# Hall conductivity at finite wave vector from Hall viscosity and energy density

## Conventions and statement

I take spinless electrons of mass $m$ and charge $-e$ in a plane, with parabolic dispersion, no disorder and no Zeeman term ($g=0$). Their interaction is short-ranged and a function of distance. The temperature is zero, and the ground state is uniform, isotropic and gapped. The magnetic field has magnitude $B$ and points along $-z$.

I absorb the charge into the fields: $b=eB>0$, $E_i$ is the electric force on one electron, and $j_i$ is the particle current. With $\epsilon_{xy}=1$ and repeated indices summed, the force density is $nE_i+b\epsilon_{ij}j_j$. The magnetic length, cyclotron frequency and density at filling $\nu$ are given by

$$\ell^2=\frac{\hbar}{b},\qquad \omega_c=\frac{b}{m},\qquad n=\frac{\nu b}{2\pi\hbar}.$$

A static force $E_x=E(x)\propto e^{iqx}$ defines the Hall conductivity at linear order through $j_y=-\sigma_{xy}(q)E/e^2$. The drift velocity, its strain rate and its vorticity are

$$v_i=\frac{\epsilon_{ij}E_j}{b},\qquad V_{ij}=\tfrac12(\partial_iv_j+\partial_jv_i),\qquad \Omega=\partial_xv_y-\partial_yv_x .$$

For my force profile,

$$v_y=-\frac{E}{b},\qquad \Omega=2V_{xy}=-\frac{\partial_xE}{b}. \tag{1}$$

I fix the sign of the Hall viscosity $\eta_H$ by its contribution to the momentum flux $T_{ij}$:

$$T^H_{ij}=-\eta_H\,(\epsilon_{ik}V_{kj}+\epsilon_{jk}V_{ki}). \tag{2}$$

Let $\varepsilon$ be the ground-state energy density as a function of the field at fixed $\nu$. Primes denote derivatives with respect to the argument, so $B^2\varepsilon''(B)=b^2\varepsilon''(b)$; without an argument I mean $\varepsilon''(b)$. I want to derive the Hoyos–Son formula

$$\frac{\sigma_{xy}(q)}{\sigma_{xy}(0)}=1+C_2\,(q\ell)^2+O(q^4),\qquad C_2=\frac{\eta_H}{\hbar n}-\frac{2\pi}{\nu}\frac{\ell^2}{\hbar\omega_c}B^2\varepsilon''(B). \tag{3}$$

Since $2\pi\ell^2/\nu=1/n$, the subtracted term can also be written $b^2\varepsilon''/(n\hbar\omega_c)=m\varepsilon''/(n\ell^2)$.

## Route 1: momentum balance

### The current from the stress

All particles have the same mass and charge and there is no spin current, so the momentum density is $mj_i$. In a steady state, to first order in $E$, momentum conservation reads

$$0=nE_i+b\,\epsilon_{ij}j_j-\partial_jT_{ij},$$

where $T_{ij}$ includes the momentum carried by the interaction. Nothing depends on $y$, and the $x$ component gives

$$j_y=-\frac{nE}{b}+\frac{1}{b}\,\partial_xT_{xx}. \tag{4}$$

The first term yields $\sigma_{xy}(0)=e^2n/b=\nu e^2/h$. For the $q^2$ term I need $T_{xx}$ to first order in the gradient of $v$.

I assume that the stress is a local function of the flow and has a gradient expansion. A rotation through $\pi$ reverses $v$ and each gradient but leaves $T_{ij}$ unchanged. The terms linear in $v$ therefore carry an odd number of gradients, and those with three contribute to (4) at order $q^4$.

With one gradient, isotropy allows four structures: $\delta_{ij}\partial_kv_k$, $\delta_{ij}\Omega$, the traceless part of $V_{ij}$, and the Hall term (2). The first vanishes because a static force has no curl. The third has no $xx$ component in the flow (1). The Hall term has $T^H_{xx}=-2\eta_HV_{xy}=-\eta_H\Omega$. Hence

$$T_{xx}=P+\delta P-\eta_H\Omega, \tag{5}$$

where $P$ is the unperturbed pressure and $\delta P$ is proportional to $\Omega$.

### The pressure of a rotating fluid

A patch of area $\mathcal A$ that moves with the fluid keeps its particle number. At fixed $\nu$ it also keeps its flux $\Phi=b\mathcal A$. No electromotive force then acts around its boundary, and the work of expansion is that of the pressure:

$$P=-\frac{\partial}{\partial\mathcal A}\Big[\mathcal A\,\varepsilon(\Phi/\mathcal A)\Big]_\Phi=b\,\varepsilon'-\varepsilon .$$

The coefficient of $\Omega$ in $\delta P$ is the same for every flow, so I compute it for a rigid rotation, $\mathbf v=\tfrac12\Omega\,\hat{\mathbf z}\times\mathbf r$. This flow has no strain rate and is driven by $\mathbf E=-\tfrac12b\Omega\,\mathbf r$.

I pass to the frame that rotates with angular velocity $\Omega/2$, where a particle has velocity $\mathbf w$. The Lorentz force due to the motion of the frame, $b\,\mathbf v\times\hat{\mathbf z}=\tfrac12b\Omega\,\mathbf r$, cancels $\mathbf E$. The centrifugal force is of second order in $\Omega$, and the interaction is unchanged. What remains is the sum of the Lorentz and Coriolis forces,

$$b\,\mathbf w\times\hat{\mathbf z}+m\Omega\,\mathbf w\times\hat{\mathbf z}.$$

The rotating fluid is thus the fluid at rest in the field $b+m\Omega$. The gap keeps it in the ground state of the same $\nu$, so

$$\delta P=\frac{dP}{db}\,m\Omega=mb\,\varepsilon''\,\Omega. \tag{6}$$

### Result

Equations (1), (5) and (6) give

$$\partial_xT_{xx}=(mb\,\varepsilon''-\eta_H)\,\frac{q^2E}{b}.$$

Inserting this in (4), I find

$$j_y=-\frac{nE}{b}\left[1+q^2\left(\frac{\eta_H}{nb}-\frac{m\varepsilon''}{n}\right)\right]. \tag{7}$$

With $1/b=\ell^2/\hbar$, this is (3).

## Route 2: symmetry of the effective action

### The symmetry

I now put the electrons on a surface with metric $\gamma_{ij}(\mathbf x,t)$. One particle has the Lagrangian

$$L=\tfrac12m\gamma_{ij}\dot x^i\dot x^j+A_i\dot x^i+A_0,$$

with $E_i=\partial_iA_0-\partial_tA_i$ and, in flat space, $b=\epsilon_{ij}\partial_iA_j$. I take the interaction to depend on geodesic distance. Substituting $x^i\to x^i+\xi^i(\mathbf x,t)$ shows that the action is invariant to first order in $\xi$ if the fields change by

$$\delta\gamma_{ij}=-\mathcal L_\xi\gamma_{ij},\qquad \delta A_i=-\mathcal L_\xi A_i-m\gamma_{ij}\dot\xi^j,\qquad \delta A_0=-\xi^k\partial_kA_0-A_k\dot\xi^k,$$

where $\mathcal L_\xi$ is the spatial Lie derivative. Galilean boosts are the case of $\xi$ uniform and linear in $t$.

Integrating out the electrons gives a functional $W[A,\gamma]$ with the same symmetry. I assume that the gap makes it local, with a gradient expansion. About flat space its variations are $n=\delta W/\delta A_0$, $j_i=\delta W/\delta A_i$ and $T_{ij}=2\,\delta W/\delta\gamma_{ij}$.

### Covariant building blocks

The term $-m\gamma_{ij}\dot\xi^j$ prevents $A_\mu$ from being a space-time one-form. A velocity field changes by $\delta v^i=-\mathcal L_\xi v^i+\dot\xi^i$, so the combination

$$\tilde A_i=A_i+m\gamma_{ij}v^j,\qquad \tilde A_0=A_0-\tfrac12m\gamma_{ij}v^iv^j$$

is a one-form. I determine $v$ by the covariant condition $\tilde F_{0i}+v^j\tilde F_{ji}=0$, where $\tilde F=d\tilde A$, solved order by order in gradients. For static fields in flat space, at linear order, the solution is the drift velocity. The magnetic field of $\tilde A$ is a scalar, which in flat space equals

$$\tilde b=b+\delta b+m\Omega,$$

where $\delta b$ is a small probe field added to the uniform $b$.

An orthonormal frame $\theta^a_i$ with inverse $\theta^{aj}$ defines the spin connection

$$\omega_0=\tfrac12\epsilon_{ab}\,\theta^{aj}\partial_t\theta^b_j,\qquad \omega_i=\tfrac12\epsilon_{ab}\,\theta^{aj}\nabla_i\theta^b_j .$$

The curl of $\omega_i$ is the Gaussian curvature. When $\delta\theta^b_j=-\mathcal L_\xi\theta^b_j$ is inserted in $\omega_0$, the time derivative acts on $\xi$ and produces, besides the one-form terms, an extra $-\tfrac12\operatorname{curl}\dot\xi$. The vorticity acquires $+\operatorname{curl}\dot\xi$. Therefore

$$\tilde\omega_0=\omega_0+\tfrac12\Omega,\qquad \tilde\omega_i=\omega_i$$

is a one-form too. In the same way the covariant strain rate is $2V_{ij}=\nabla_iv_j+\nabla_jv_i+\dot\gamma_{ij}$.

### The action

With $\epsilon^{0xy}=1$, I write the Chern–Simons term, the Wen–Zee term and a function of $\tilde b$:

$$W=\int dt\,d^2x\left[\frac{\nu}{4\pi\hbar}\epsilon^{\mu\rho\sigma}\tilde A_\mu\partial_\rho\tilde A_\sigma+\kappa\,\epsilon^{\mu\rho\sigma}\tilde\omega_\mu\partial_\rho\tilde A_\sigma-\sqrt\gamma\,\varepsilon(\tilde b)\right]. \tag{8}$$

Invariance under gauge transformations and frame rotations makes the first two coefficients constants. The first is fixed by $n=\nu b/2\pi\hbar$. In a uniform static magnetic field $W$ is minus the energy times the duration, which identifies $\varepsilon$ as the energy density at fixed $\nu$.

The $q^2$ term of $\sigma_{xy}$ comes from the product $\delta b\,\partial_iE_i$, so I check that no omitted term contains this product. The third Chern–Simons form, $\tilde\omega\,d\tilde\omega$, vanishes in flat space, where $\tilde\omega_i=0$. The remaining terms are scalars made from $\tilde b$, $V_{ij}$, the curvature and their covariant derivatives. For static fields in flat space the curvature vanishes and $V_{ij}$ is traceless at linear order. Coupling $V_{ij}$ to $\delta b$ then takes two more gradients, as does $(\nabla\tilde b)^2$. Both contribute at order $q^4$.

### The meaning of $\kappa$

For a uniform traceless strain $\gamma_{ij}=\delta_{ij}+h_{ij}(t)$, I have $v=0$ and $\theta^a_i=\delta_{ai}+h_{ai}/2$ to first order. The Wen–Zee term becomes

$$\kappa b\,\omega_0=-\frac{\kappa b}{8}\,\epsilon_{ik}\,h_{ij}\dot h_{kj}$$

at second order in $h$. Varying it gives

$$T_{ij}=-\frac{\kappa b}{4}\big(\epsilon_{ik}\dot h_{kj}+\epsilon_{jk}\dot h_{ki}\big).$$

Here $\dot h_{ij}=2V_{ij}$, so comparison with (2) gives $\eta_H=\kappa b/2$.

On a sphere with $N_\phi$ flux quanta the total curvature is $4\pi$, and (8) gives the particle number $\nu N_\phi+4\pi\kappa$. The shift $\mathcal S$ is defined by writing this number as $\nu(N_\phi+\mathcal S)$. Thus $\kappa=\nu\mathcal S/4\pi$ and

$$\eta_H=\frac{\kappa b}{2}=\frac{\hbar n\mathcal S}{4}. \tag{9}$$

### Result

I expand (8) to second order in static $A_0$ and $\delta b$ in flat space and drop total derivatives. The difference $\tilde A-A$ adds $-\tfrac12nmv^2+nmv^2$ to the Chern–Simons term, and the Lagrangian density is

$$\Lambda=\frac{\nu}{2\pi\hbar}A_0\,\delta b+\frac{nm}{2}v^2+\frac{\kappa}{2}\,\Omega\,(\delta b+m\Omega)-\frac{\varepsilon''}{2}(\delta b+m\Omega)^2 .$$

The vector potential enters through $\delta b$, so the current is $j_i=\epsilon_{ij}\partial_jM$ with

$$M=\frac{\partial\Lambda}{\partial\,\delta b}\bigg|_{\delta b=0}=\frac{n}{b}A_0+\left(\frac{\kappa}{2}-m\varepsilon''\right)\Omega .$$

Using $\partial_xA_0=E$ and $\partial_x\Omega=q^2E/b$, I obtain

$$j_y=-\partial_xM=-\frac{nE}{b}\left[1+\frac{q^2}{n}\left(\frac{\kappa}{2}-m\varepsilon''\right)\right].$$

With $\kappa/2=\eta_H/b$ this coincides with (7), and (3) follows again.

## Evaluating the coefficient

For $N$ filled levels of free spinless electrons, $\nu=N$ and

$$\varepsilon=\frac{b}{2\pi\hbar}\sum_{r=0}^{N-1}\hbar\omega_c\left(r+\tfrac12\right)=\frac{N^2b^2}{4\pi m}=\tfrac12Nn\hbar\omega_c .$$

Since $b^2\varepsilon''=2\varepsilon$, the subtracted term in (3) equals $N$.

Each route supplies $\eta_H$ in its own way. For Route 1, I take a flow linear in position. The relative velocity $\mathbf w=\dot{\mathbf x}-\mathbf v$ obeys $\dot w_i=\omega_c\epsilon_{ij}w_j-w_k\partial_kv_i$ to first order in $v$. The stress is the symmetrised average $nm\langle w_iw_j\rangle$, with unperturbed value $\varepsilon\delta_{ij}$. It is stationary when

$$\omega_c(\epsilon_{ik}T_{kj}+\epsilon_{jk}T_{ki})=2\varepsilon V_{ij}.$$

The pressure drops out of the left side, and (2) turns that side into $4\omega_c\eta_HV_{ij}$. Hence $\eta_H=\varepsilon/2\omega_c=\hbar nN/4$.

For Route 2, I count states on the sphere. Level $r$ holds $N_\phi+2r+1$ of them, so $N$ levels hold $N(N_\phi+N)$. Then $\mathcal S=N$, and (9) gives the same viscosity. Either way,

$$C_2=\frac N4-N=-\frac{3N}{4}. \tag{10}$$

For a gapped state in the lowest level I write $\varepsilon=\nu b^2/(4\pi m)+\varepsilon_{\rm int}$, where $\varepsilon_{\rm int}$ is the energy density due to the interaction. Equations (3) and (9) give

$$C_2=\frac{\mathcal S}{4}-1-\frac{b^2\varepsilon_{\rm int}''}{n\hbar\omega_c}.$$

In the weak-interaction limit, defined by the vanishing of the last term, $C_2=\mathcal S/4-1$. One full level has $\mathcal S=1$, and this agrees with (10).

## Check against the free-electron polarisation tensor

I compute the static current–density component of the polarisation tensor directly. In the gauge $A_y=bx$ a state has a level index and a guiding centre $X$. With $u=(x-X)/\ell$, the velocity operator along $y$ is $-\omega_c\ell u$.

The potential energy $U_qe^{iqx}+\text{c.c.}$ has the force amplitude $E_q=-iqU_q$ and conserves $X$. I set $k=q\ell$ and $\lambda=k^2/2$. For $s>r$ the oscillator matrix elements $F_{rs}=\langle r|e^{iku}|s\rangle$ satisfy

$$|F_{rs}|^2=\frac{r!}{s!}\,\lambda^{s-r}e^{-\lambda}\left[L_r^{s-r}(\lambda)\right]^2,$$

where $L_r^{s-r}$ is an associated Laguerre polynomial.

The current vertex is $-\omega_c\ell\,ue^{-iku}=-i\omega_c\ell\,\partial_ke^{-iku}$. Each $F_{rs}$ is symmetric in its indices and equals a constant phase times a real function of $k$. The two orderings in first-order perturbation theory therefore add up to $-i\omega_c\ell\,\partial_k|F_{rs}|^2$. With $1/2\pi\ell^2$ states per area in each level,

$$j_{y,q}=\frac{U_q}{2\pi\ell^2}\sum_{r<N\le s}\frac{-i\omega_c\ell\,\partial_k|F_{rs}|^2}{(r-s)\hbar\omega_c}.$$

Substituting $U_q=iE_q/q$ and $k^{-1}\partial_k=\partial_\lambda$ gives

$$\sigma_{xy}(q)=\frac{e^2}{h}\frac{dG}{d\lambda},\qquad G(\lambda)=\sum_{r<N\le s}\frac{|F_{rs}|^2}{s-r}. \tag{11}$$

Through order $\lambda^2$ the transitions with $s-r\le2$ contribute. The transition $N-1\to N$ gives $N\lambda(1-N\lambda)$. The transitions $N-1\to N+1$ and $N-2\to N$ give $N(N+1)\lambda^2/8$ and $N(N-1)\lambda^2/8$. Thus

$$G=N\lambda-\tfrac34N^2\lambda^2+O(\lambda^3),\qquad \sigma_{xy}(q)=\frac{Ne^2}{h}\left[1-\frac{3N}{4}(q\ell)^2+O(q^4)\right],$$

which confirms (10) without using a stress or an effective action.

I treat $\nu=4$ as four spinless levels. The viscosity contributes $+1$ and the energy term $-4$, so $C_2=-3$. The table compares this with the ratio $\rho=\sigma_{xy}(q)/\sigma_{xy}(0)$ from (11), summed up to $s=16$. Stopping at $s=12$ gives the same printed digits.

| $q\ell$ | $\rho$ from (11) | $1-3(q\ell)^2$ | $(\rho-1)/(q\ell)^2$ |
|---|---|---|---|
| 0.02 | 0.99880 | 0.99880 | -2.999 |
| 0.1 | 0.97033 | 0.97000 | -2.967 |
| 0.2 | 0.88524 | 0.88000 | -2.869 |
| 0.4 | 0.59816 | 0.52000 | -2.512 |

The last column approaches $-3$ as $q\ell$ decreases. At a field of 5 T the magnetic length is 11.5 nm, and the second row corresponds to a spatial period of 721 nm.

As $q\ell$ grows at fixed $\nu=4$, the ratio $\rho$ from (11), plotted in the figure, first follows the Hoyos–Son parabola $1-3(q\ell)^2$ and then lies above it as the higher orders in $q$ set in. Neither part of $C_2$ gives the initial curvature by itself: the viscosity alone would make $\rho$ rise, and the energy term alone would make it fall too fast.

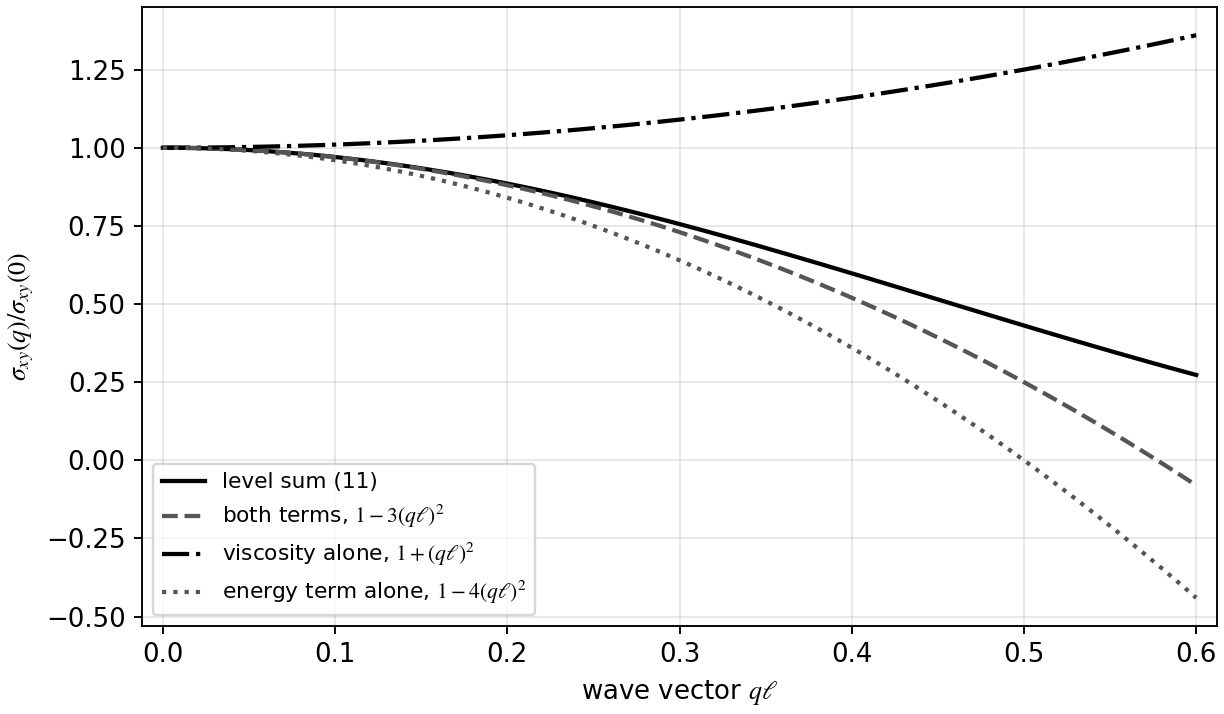

## What each route assumes

**Both routes** use a clean, uniform, isotropic, gapped state at zero temperature, with one ratio of charge to mass, parabolic dispersion, $g=0$ and a short-ranged interaction. The response is linear and static. The expansion in $q$ is made at fixed gap, so the weak-interaction limit is taken after it. The derivative $\varepsilon''$ follows the same state as the field changes at fixed $\nu$.

**Route 1** stays in flat space. Galilean invariance enters twice: the momentum density is $mj_i$, and a rotation acts as an added field $m\Omega$. I assume that the stress is a local function of the drift flow and that a rigidly rotating fluid is in its ground state in the rotating frame. The Hall viscosity enters as the coefficient defined by (2). I computed it for free electrons, but this route does not relate it to the shift.

**Route 2** uses neither the force balance nor a constitutive law. It assumes that the microscopic theory extends to a curved, time-dependent metric with the stated coordinate invariance, and that $W$ is local and inherits that invariance. The symmetry then fixes how $\Omega$ appears in $\tilde b$ and $\tilde\omega_0$, and these two appearances produce the two terms of $C_2$. The same constant $\kappa$ governs the response to strain and the particle number on the sphere. This gives the further relation $\eta_H=\hbar n\mathcal S/4$, on which the lowest-level value $\mathcal S/4-1$ rests.